# Rank deficiency of additive tool and product offsets: limits and scaling

## Model and conventions

I write the overlay error of run $r$, made on tool $t$ with product $p$, as

$$y_r = a_t + b_p + e_r .$$

The offsets $a_t$, $b_p$ are fixed lengths. The noise terms $e_r$ are independent, with mean zero and common variance $\sigma^2$. I estimate by least squares. The observation matrix $X$ has one row per run and $T+P$ columns, with a 1 in the tool column, a 1 in the product column and zeros elsewhere.

My graph has all $T$ tools and all $P$ products as vertices, and one edge for each pair actually run. A tool or product without runs counts as a component of its own.

**Rank.** A null vector of $X$ satisfies $a_t=-b_p$ on every edge. Following edges through a component forces $a_t=s$ on its tools and $b_p=-s$ on its products, with one free $s$ per component. The null space therefore has dimension $c$, the number of components, and

$$\operatorname{rank}X = T+P-c .$$

For six scanners and thirty products with every pair run, $c=1$. The rank is 35 out of 36 columns. Full cross-qualification permits all 180 pairs, but $c$ depends on the pairs run, so qualification alone does not secure this rank.

## Dimensional analysis

The dimensional quantities are the offsets and $\sigma$, all lengths. The rank is a pure number fixed by the graph, so neither $\sigma$ nor the offsets can enter it. Repeating runs on existing pairs leaves it unchanged too.

The variance of an estimable difference is $\sigma^2$ times a function of run counts. Multiplying every count by one factor multiplies $X^{\mathsf T}X$ by that factor, so at fixed run proportions

$$V=\frac{\sigma^2}{n}\,\varphi ,$$

where $n$ is the total number of runs and $\varphi$ depends on the proportions. I now need $\varphi$ close to a loss of rank.

## Few pairs, many pairs

Let $E$ be the number of distinct pairs run. At $E=0$, $c=T+P$. A new pair joining two components lowers $c$ by one and raises the rank by one; a new pair inside a component changes neither. Hence $c\ge T+P-E$, and a connected graph needs $E\ge T+P-1$.

At the other end, suppose the graph splits into a part with $x$ tools and $y$ products and a remainder. The missing pairs number at least

$$x(P-y)+(T-x)y .$$

For $1\le x\le T-1$ this is a weighted mean of $xP$ and $(T-x)P$, so it is at least $P$. For $x=0$ or $x=T$, with both parts nonempty, it is at least $T$. With $P\ge T$, a disconnected graph therefore lacks at least $T$ pairs. For my setting:

| Distinct pairs run | Connectivity |
|---|---|
| fewer than 35 | disconnected |
| from 35 to 174 | depends on the arrangement |
| more than 174 | connected |

## A weak link between two blocks

I take $T$ and $P$ even and split tools and products into halves A and B. A fraction $f$ of the $n$ runs crosses between blocks (A tools with B products, or the reverse), spread equally over the cross pairs. The rest is spread equally over the pairs inside blocks. The counts per pair are

$$w=\frac{2n(1-f)}{TP}\ \text{(inside)},\qquad v=\frac{2nf}{TP}\ \text{(cross)}.$$

Each tool has $n/T$ runs and each product $n/P$. With $N$ the $T\times P$ table of counts, eliminating the products from the normal equations leaves the tool information matrix

$$C=\frac nT\,\mathbf 1-\frac Pn\,NN^{\mathsf T},$$

where $\mathbf 1$ is the identity. I read off its action on three kinds of vector:

- A common shift of all tools has eigenvalue 0. This is the lost direction.
- A vector with zero sum in each block is annihilated by $N^{\mathsf T}$, so its eigenvalue is $n/T$.
- The vector $+1$ on A and $-1$ on B has eigenvalue $(n/T)[1-(1-2f)^2]=4f(1-f)\,n/T$.

The difference between an A tool and a B tool has squared length 2. Of this, $4/T$ lies along the third vector and $2-4/T$ along the second kind. Dividing each share by its eigenvalue gives

$$V_T=\frac{\sigma^2}{n}\left[\frac{1}{f(1-f)}+2(T-2)\right].$$

Exchanging tools and products gives $V_P$, with $P$ in place of $T$.

**Small $f$.** Expanding,

$$V_T=\frac{\sigma^2}{n}\left[\frac1f+(2T-3)+f+O(f^2)\right].$$

The leading term is $\sigma^2/(nf)$, the noise of the mean of the $nf$ crossing runs. At $f=0$ the rank drops by one and the difference ceases to be estimable. The rank jumps; the variance diverges on the way there. The same happens at $f=1$, where A tools see B products alone.

**Balanced limit.** With $f=\tfrac12+\delta$,

$$V_T=\frac{\sigma^2}{n}\left[2T+16\delta^2+O(\delta^4)\right],$$

so a small imbalance costs at second order.

**Crossover.** The link term equals the remaining term at

$$f_T=\frac12\left[1-\sqrt{1-\frac{2}{T-2}}\right],\qquad T\ge4 .$$

At $T=2$ the second term vanishes and the link sets the whole variance. For large $T$, $f_T=\frac{1}{2T}\left[1+\frac{5}{2T}+O(T^{-2})\right]$. My setting gives $f_T=$ 0.146 for scanners and $f_P=$ 0.0182 for products.

The crossover from link term to remaining term shows in the scaled variance $\varphi=nV/\sigma^2$, plotted against $f$ for $T=$ 6 scanners and $P=$ 30 products, together with the link term $1/[f(1-f)]$ alone. Well below its marked crossover each curve approaches the link term, and above it the curve flattens towards its balanced value. The product curve levels off at a smaller $f$ and a higher variance than the scanner curve.

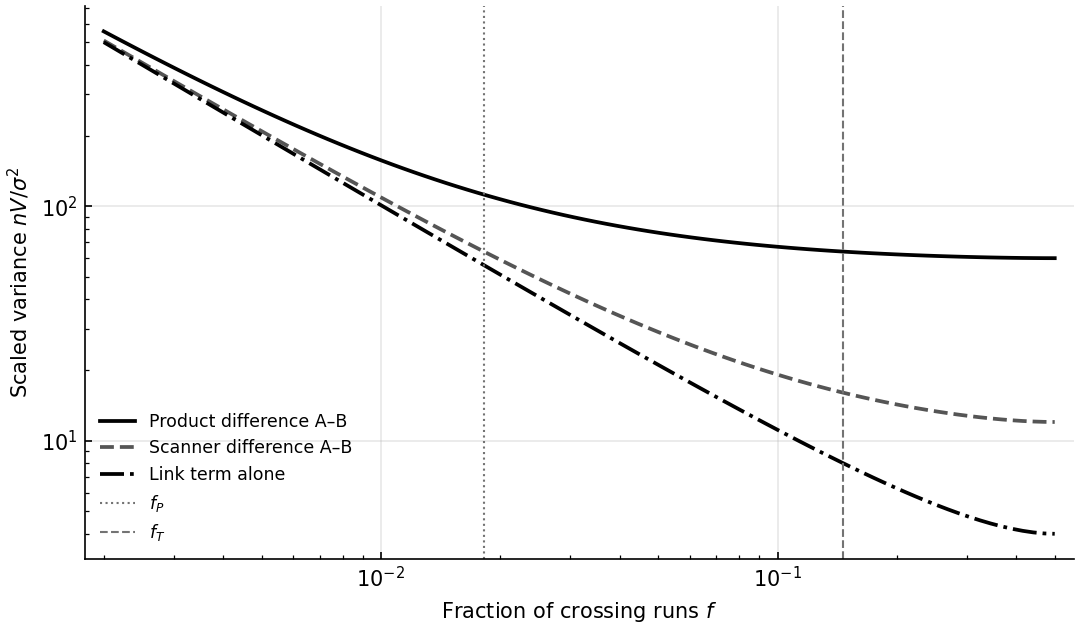

## All linking runs on one pair

Now I start from two separate balanced blocks with $n_0$ runs in total, and add $k$ runs on one pair: tool $t$ in A, product $q$ in B. The new pair adds one to the rank, so the fit passes through its mean and leaves the block fits alone. For a tool $s$ in B, $\hat a_t-\hat a_s$ is that mean minus the fitted value of $a_s+b_q$.

In a least-squares fit the variances of the fitted values, summed over runs, equal $\sigma^2$ times the rank. Block B has $n_0/2$ runs, rank $(T+P)/2-1$ and, by symmetry, equal variances. Hence

$$V=\sigma^2\left[\frac1k+\frac{T+P-2}{n_0}\right].$$

The leading term for few linking runs is again $\sigma^2$ divided by their number. The crossover is at $k=n_0/(T+P-2)$.

## Numbers for the setting

I take $n=$ 1800 runs and an assumed noise $\sigma=$ 2 nm, so the standard deviations below belong to this model. With equal whole counts on all cross pairs, the smallest positive $f$ is $TP/(2n)=$ 0.0500.

| $f$ | Runs per cross pair | Scanner difference A–B (nm) | Product difference A–B (nm) |
|---|---|---|---|
| 0.05 | 1 | 0.254 | 0.414 |
| 0.1 | 2 | 0.206 | 0.386 |
| 0.5 | 10 | 0.163 | 0.365 |

The first two rows lie below $f_T$ and above $f_P$. There the link term is the larger part of the scanner variance and the smaller part of the product variance. More crossing runs at fixed $n$ therefore help the scanner comparison by the larger factor.

For the concentrated link with $n_0=$ 1800, the crossover is at $k=$ 52.9 runs. One linking run already restores rank 35, yet the scanner difference then has a standard deviation of 2.02 nm, larger than $\sigma$ itself. Full attainable rank tells me that the difference can be estimated; $f$ or $k$ tells me how well.